\section{Wall-force theorem for surface roughness}

A carrier is confined between hard walls at $z=0$ and $z=W$. Its confinement mass is $m_z$ and its potential energy inside the film is $V(z)$. The $z$ factor of its state is a real, normalised function $\psi(z)$ that vanishes at both walls and satisfies
\begin{equation}
-\frac{\hbar^2}{2m_z}\psi''+V\psi=E\psi .
\label{eq:se}
\end{equation}
The full state is $\varphi_{\mathbf k}=A^{-1/2}e^{i\mathbf k\cdot\mathbf r}\psi(z)$, where $\mathbf r$ is the position in the plane, $A$ is the area with periodic boundary conditions, and $m_\parallel$ is the in-plane mass.

\subsection{Conventions and statement}

A prime is a derivative with respect to $z$, and $\langle\cdot\rangle$ is an average with weight $\psi^2$. Each wall has a \emph{wall term}, which is an energy per length:
\begin{equation}
g_0=\frac{\hbar^2}{2m_z}\,\psi'(0)^2,\qquad
g_W=\frac{\hbar^2}{2m_z}\,\psi'(W)^2 .
\label{eq:g}
\end{equation}
Roughness moves the lower wall to $z=\Delta_0(\mathbf r)$ and the upper wall to $z=W+\Delta_W(\mathbf r)$. Both displacements count as positive towards $+z$. Their Fourier components are
\begin{equation}
\Delta_{\mathbf q}=\frac1A\int d^2r\,\Delta(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r},
\qquad \mathbf q=\mathbf k'-\mathbf k .
\end{equation}
The matrix element is called \emph{bare} when $V(z)$ stays as it was while the walls move.

The result has two parts. The first is an identity for the flat film, and the second is the bare matrix element within one subband, to first order in the displacements:
\begin{equation}
g_0-g_W=\Big\langle\frac{dV}{dz}\Big\rangle ,
\label{eq:theorem}
\end{equation}
\begin{equation}
M_{\mathbf k'\mathbf k}=g_0\,\Delta_{0,\mathbf q}-g_W\,\Delta_{W,\mathbf q}.
\label{eq:M}
\end{equation}
If there is one wall, at $z=0$, and the carrier is held against it by $V$, the upper wall term is absent. The two parts then combine to
\begin{equation}
M_{\mathbf k'\mathbf k}=\Big\langle\frac{dV}{dz}\Big\rangle\,\Delta_{0,\mathbf q}.
\label{eq:onewall}
\end{equation}
The potential exerts the mean force $-\langle dV/dz\rangle$ on the carrier, and the wall exerts the opposite mean force. The one-wall matrix element per unit displacement is therefore the mean force of the wall on the carrier. Its magnitude equals that of the mean force due to $V$.

\subsection{First derivation: force balance at finite steps}

\paragraph{Set-up.} Replace each hard wall by a potential step of height $V_0$. Outside the film, continue $V$ as a constant equal to its value at the nearer wall. The total potential energy is
\begin{equation}
U(z)=V(z)+V_0\left[\Theta(-z)+\Theta(z-W)\right],
\end{equation}
where $\Theta$ is the unit step function. The mass is $m_z$ everywhere, so $\psi$ and $\psi'$ are continuous, and the bound state decays on both sides.

\paragraph{Balance of forces.} Differentiate the Schr\"odinger equation with potential $U$ once:
\begin{equation}
\left(-\frac{\hbar^2}{2m_z}\frac{d^2}{dz^2}+U-E\right)\psi'=-U'\psi .
\end{equation}
Multiply by $\psi$ and integrate over all $z$. Two integrations by parts move the operator on the left from $\psi'$ to $\psi$. The boundary terms vanish at infinity, and the operator gives zero when it acts on $\psi$. Hence $\int U'\psi^2dz=0$: the mean total force on a bound carrier is zero.

The derivative of the total potential energy is
\begin{equation}
U'(z)=V'(z)-V_0\,\delta(z)+V_0\,\delta(z-W).
\end{equation}
Since $\psi$ is continuous, the delta functions pick out its values at the steps, and the balance reads
\begin{equation}
\int_0^W V'\psi^2\,dz=V_0\,\psi(0)^2-V_0\,\psi(W)^2 .
\label{eq:balance}
\end{equation}

\paragraph{Hard-wall limit.} Below $z=0$ the wave function is proportional to $e^{\kappa_0z}$, with
\begin{equation}
\kappa_0^2=\frac{2m_z}{\hbar^2}\left[V_0+V(0)-E\right].
\end{equation}
Continuity of $\psi$ and $\psi'$ gives $\psi'(0)=\kappa_0\psi(0)$, so that
\begin{equation}
V_0\,\psi(0)^2=\frac{\hbar^2}{2m_z}\,\psi'(0)^2\,
\frac{V_0}{V_0+V(0)-E}\;\longrightarrow\;g_0
\qquad(V_0\to\infty).
\label{eq:limit}
\end{equation}
Above $z=W$ the decay gives $\psi'(W)=-\kappa_W\psi(W)$, where $\kappa_W$ contains $V(W)$ in place of $V(0)$. The sign disappears on squaring, and $V_0\psi(W)^2\to g_W$. Equation~\eqref{eq:balance} becomes the identity \eqref{eq:theorem}.

\paragraph{Matrix element.} Moving the lower step to $\Delta_0(\mathbf r)$ adds the potential energy $V_0$ in the layer between $0$ and $\Delta_0$ if $\Delta_0>0$, and removes it from that layer if $\Delta_0<0$. To first order this change is $V_0\,\Delta_0(\mathbf r)\,\delta(z)$. Moving the upper step towards $+z$ removes a layer of barrier, which gives $-V_0\,\Delta_W(\mathbf r)\,\delta(z-W)$. Between $\varphi_{\mathbf k}$ and $\varphi_{\mathbf k'}$ the sum of the two has the matrix element
\begin{equation}
M_{\mathbf k'\mathbf k}=V_0\,\psi(0)^2\,\Delta_{0,\mathbf q}-V_0\,\psi(W)^2\,\Delta_{W,\mathbf q}.
\end{equation}
The limits found above turn this into \eqref{eq:M}. With the upper step left out from the start, the same lines give \eqref{eq:onewall}.

\subsection{Second derivation: moving hard walls}

Here the walls are hard throughout and no barrier height appears. The matrix element comes first, and the identity follows from it by a translation.

\paragraph{Green's identity in the rough film.} Let $\Psi$ be an eigenstate of the rough film with energy $\mathcal E$. It vanishes on both displaced walls. Let $\varphi_{\mathbf k'}$ be a flat-film state with energy $\mathcal E'$. Where a displaced wall lies outside the flat film, continue $\psi$ through the flat wall as a solution of \eqref{eq:se}. Both functions then satisfy the same differential equation throughout the rough film $\Omega$, each with its own energy.

Multiply the equation for $\Psi$ by $\varphi_{\mathbf k'}^*$, multiply the conjugate equation for $\varphi_{\mathbf k'}$ by $\Psi$, subtract, and integrate over $\Omega$. The potential cancels and the kinetic terms become surface integrals. Those that contain $\Psi$ without a derivative vanish, and the lateral faces cancel by periodicity. On the lower wall the outward surface element is $(\nabla\Delta_0,-1)\,d^2r$, and on the upper wall it is $(-\nabla\Delta_W,1)\,d^2r$. This leaves
\begin{equation}
(\mathcal E-\mathcal E')\int_\Omega\varphi_{\mathbf k'}^*\Psi\,d^3r
=\frac{\hbar^2}{2m_z}\int d^2r\left\{
\left[\varphi_{\mathbf k'}^*\partial_z\Psi\right]_{z=\Delta_0}
-\left[\varphi_{\mathbf k'}^*\partial_z\Psi\right]_{z=W+\Delta_W}\right\}+\dots
\label{eq:green}
\end{equation}
The dots stand for terms with the in-plane gradient of $\Psi$. Because $\Psi$ is zero all along a wall, its in-plane gradient there equals $-\nabla\Delta\,\partial_z\Psi$. The omitted terms thus contain $|\nabla\Delta|^2$ and do not contribute at first order.

\paragraph{First order.} On the displaced walls the flat-film function is already of first order:
\begin{equation}
\psi(\Delta_0)=\psi'(0)\,\Delta_0+\dots,\qquad
\psi(W+\Delta_W)=\psi'(W)\,\Delta_W+\dots
\end{equation}
The factor $\partial_z\Psi$ is therefore needed at zeroth order. There $\Psi$ is a combination of flat-film states of equal energy, in which $\varphi_{\mathbf k}$ has some coefficient $c_{\mathbf k}$. On the right of \eqref{eq:green}, $c_{\mathbf k}$ is multiplied by
\begin{equation}
\frac{\hbar^2}{2m_z}\left[\psi'(0)^2\,\Delta_{0,\mathbf q}-\psi'(W)^2\,\Delta_{W,\mathbf q}\right].
\end{equation}
For a perturbation operator $\hat U$, projecting the Schr\"odinger equation on $\varphi_{\mathbf k'}$ gives $(\mathcal E-\mathcal E')\langle\varphi_{\mathbf k'}|\Psi\rangle=\langle\varphi_{\mathbf k'}|\hat U|\Psi\rangle$. In that equation $c_{\mathbf k}$ is multiplied by $\langle\varphi_{\mathbf k'}|\hat U|\varphi_{\mathbf k}\rangle$. The bracket above takes the place of this matrix element, which is \eqref{eq:M}.

\paragraph{Rigid translation.} Now displace both walls by the same constant $s$. The wave vector is conserved, and \eqref{eq:M} with $\mathbf q=0$ gives the shift of the subband energy,
\begin{equation}
\delta E=s\,(g_0-g_W).
\label{eq:shift1}
\end{equation}
The same shift can be found without reference to the wall terms. With the new coordinate $y=z-s$ the walls are back at $0$ and $W$, and the potential energy is $V(y+s)=V(y)+sV'(y)+\dots$. First-order perturbation theory between fixed walls gives
\begin{equation}
\delta E=s\left\langle\frac{dV}{dz}\right\rangle .
\label{eq:shift2}
\end{equation}
Equating \eqref{eq:shift1} and \eqref{eq:shift2} for small $s$ yields \eqref{eq:theorem}. With a single wall, the translation moves that wall alone, $g_W$ is absent from \eqref{eq:shift1}, and \eqref{eq:onewall} follows.

\subsection{What each route assumes}

\paragraph{Both routes.} The carrier belongs to one parabolic band with constant $m_z$ and $m_\parallel$ in the film. The potential energy depends on $z$ alone and is not changed by the displacement. The matrix element is taken to first order in $\Delta$. For one wall, $\psi$ and $\psi'$ vanish far from it.

\paragraph{Force balance.}
\begin{itemize}
\item The mass in the barrier equals the mass in the film. This makes $\psi'$ continuous at the steps.
\item The energy and the wall slopes of the chosen bound state converge to their hard-wall values as $V_0\to\infty$.
\item The displacement is made small first, at fixed $V_0$, and the barrier is raised afterwards. In this order $\psi$ is constant across the displaced layer to leading order.
\item $V$ has to be differentiable inside the film. Its values beyond the walls are a matter of construction.
\end{itemize}

\paragraph{Moving walls.}
\begin{itemize}
\item The walls are hard from the start, so no barrier mass and no order of limits enters.
\item $V$ is defined and differentiable slightly beyond the flat walls, because the displaced film reaches there.
\item The slope $\nabla\Delta$ is small together with $\Delta$.
\item The states of the rough film, and their normal derivatives at the walls, go over continuously into those of the flat film.
\end{itemize}

\subsection{Check with a non-uniform force}

Let $x=z/W$ and let $a$ be a pure number. The function $\psi\propto\sin(\pi x)\,e^{-(a/\pi)\cos\pi x}$ vanishes at both walls. Inserting it in \eqref{eq:se} shows that it is the ground state, with $E=\hbar^2\pi^2/(2m_zW^2)$, of
\begin{equation}
V=\frac{\hbar^2}{2m_zW^2}\left[3\pi a\cos\pi x+a^2\sin^2\pi x\right].
\end{equation}
Leave out the common factor $\hbar^2/(2m_zW^3)$ and the common normalisation. The slopes at the walls are $\pi e^{-a/\pi}$ and $-\pi e^{a/\pi}$, so with $\beta=2a/\pi$ the left side of \eqref{eq:theorem} is $\pi^2(e^{-\beta}-e^{\beta})=-2\pi^2\sinh\beta$. On the right side, the substitution $c=\cos\pi x$ gives
\begin{equation}
\frac{\pi^2}{2}\int_{-1}^{1}(1-c^2)(\beta^2c-3\beta)\,e^{-\beta c}\,dc
=\frac{\pi^2}{2}\Big[(2-\beta c+\beta c^3)\,e^{-\beta c}\Big]_{-1}^{1}
=-2\pi^2\sinh\beta .
\end{equation}
The two sides agree in sign and in magnitude.

\subsection{Model of a germanium film in a uniform field}

Take a film of thickness 6~nm in a uniform field $F=$ 0.5~MV/cm that pushes the carrier towards $z=0$. Then $V=qFz$, where $q$ is the elementary charge, and \eqref{eq:theorem} gives
\begin{equation}
g_0-g_W=qF
\end{equation}
for every subband, whatever the mass and the thickness. Here $qF$ is 50~meV/nm.

The separate wall terms do depend on the mass. With an assumed $m_z$ of 0.2 free-electron masses, the numbers below belong to this hard-wall model. The natural length is
\begin{equation}
\ell=\left(\frac{\hbar^2}{2m_zqF}\right)^{1/3},
\end{equation}
which is 1.56~nm. With $w=W/\ell$ and $E=\epsilon\,qF\ell$, the two boundary conditions on a combination of Airy functions require
\begin{equation}
\mathrm{Ai}(-\epsilon)\,\mathrm{Bi}(w-\epsilon)-\mathrm{Bi}(-\epsilon)\,\mathrm{Ai}(w-\epsilon)=0 .
\end{equation}
The lowest root is $\epsilon=$ 2.36, which puts the ground state 185~meV above $V(0)$. Normalising the wave function and taking its slopes at the walls gives the middle row of the table. The other rows repeat the calculation for two other thicknesses in the same field.

\begin{center}
\begin{tabular}{cccc}
$W$ (nm) & $g_0$ (meV/nm) & $g_W$ (meV/nm) & $g_0-g_W$ (meV/nm)\\
\hline
3 & 166 & 116 & 50\\
6 & 53.2 & 3.23 & 50\\
12 & 50.0 & 5.14 × 10⁻⁶ & 50
\end{tabular}
\end{center}

Both wall terms fall from row to row, while their difference stays at $qF$. The theorem fixes the difference and leaves the sum open. At zero field, for instance, the difference is zero, and subband $n$ has
\begin{equation}
g_0=g_W=\frac{\hbar^2\pi^2n^2}{m_zW^3}.
\end{equation}
For $n=1$ and a thickness of 6~nm this is 17.4~meV/nm.

With increasing thickness $g_0$ levels off at $qF$ and $g_W$ falls towards zero, while the common zero-field value lies between them. The curves show the ground-state wall terms against $W$ for $m_z$ fixed at 0.2 free-electron masses, with the field held at 0.5~MV/cm for the two separate wall terms.

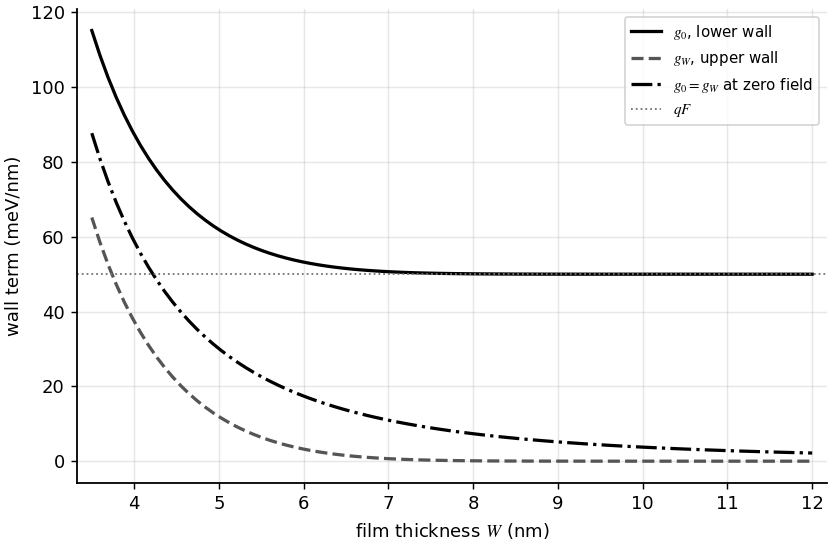

\paragraph{Which walls are rough.} In Fermi's golden rule the scattering rate is proportional to $|M|^2$. The wall terms of the 6~nm film therefore enter in different ways:
\begin{itemize}
\item If the lower wall alone is rough, $|M|^2=g_0^2|\Delta_{0,\mathbf q}|^2$. This is 1.13 times the value that $qF$ would give in place of $g_0$.
\item If both walls undulate together, $\Delta_W=\Delta_0$, then $M=qF\,\Delta_{0,\mathbf q}$. The mean force suffices, although there are two walls.
\item If the walls are statistically independent and have the same roughness spectrum, the cross term averages to zero. The mean $|M|^2$ contains $g_0^2+g_W^2$, which is 1.14 times $(qF)^2$.
\item If the walls move in opposite directions, $\Delta_W=-\Delta_0$, the wall terms add, and $|M|^2$ is 1.27 times the value for walls that undulate together.
\end{itemize}

\subsection{One wall and the charge of the carriers}

The one-wall form \eqref{eq:onewall} needs no wave function when the electrons themselves produce part of the field. Let $N_s$ electrons per area occupy one subband. Let $N_d$ fixed negative elementary charges per area lie deeper than the electrons, with zero field beyond them. The permittivity $\varepsilon_r\varepsilon_0$ is taken as uniform, and $V$ as the electrostatic mean-field energy. Gauss's law gives
\begin{equation}
\frac{dV}{dz}=\frac{q^2}{\varepsilon_r\varepsilon_0}\left[N_d+N_s\,P(z)\right],
\qquad P(z)=\int_z^\infty\psi(z')^2\,dz' .
\end{equation}
Since $\psi^2=-P'$, the average of $P$ is $-\int_0^\infty PP'\,dz=P(0)^2/2=1/2$. Therefore
\begin{equation}
M_{\mathbf k'\mathbf k}=\frac{q^2}{\varepsilon_r\varepsilon_0}\left(N_d+\frac{N_s}{2}\right)\Delta_{0,\mathbf q}.
\end{equation}
The factor one half expresses that an electron feels the part of the electron charge that lies deeper than itself.

For germanium the compiled static dielectric constant is 16.2 (300~K, Ioffe Institute). With $N_d=0$, a mean field $\langle dV/dz\rangle/q$ of 0.5~MV/cm requires $N_s=2\varepsilon_r\varepsilon_0F/q$, which is 0.0895 electrons per nm$^2$. The bare matrix element per unit displacement is then again 50~meV/nm, and no effective mass has entered.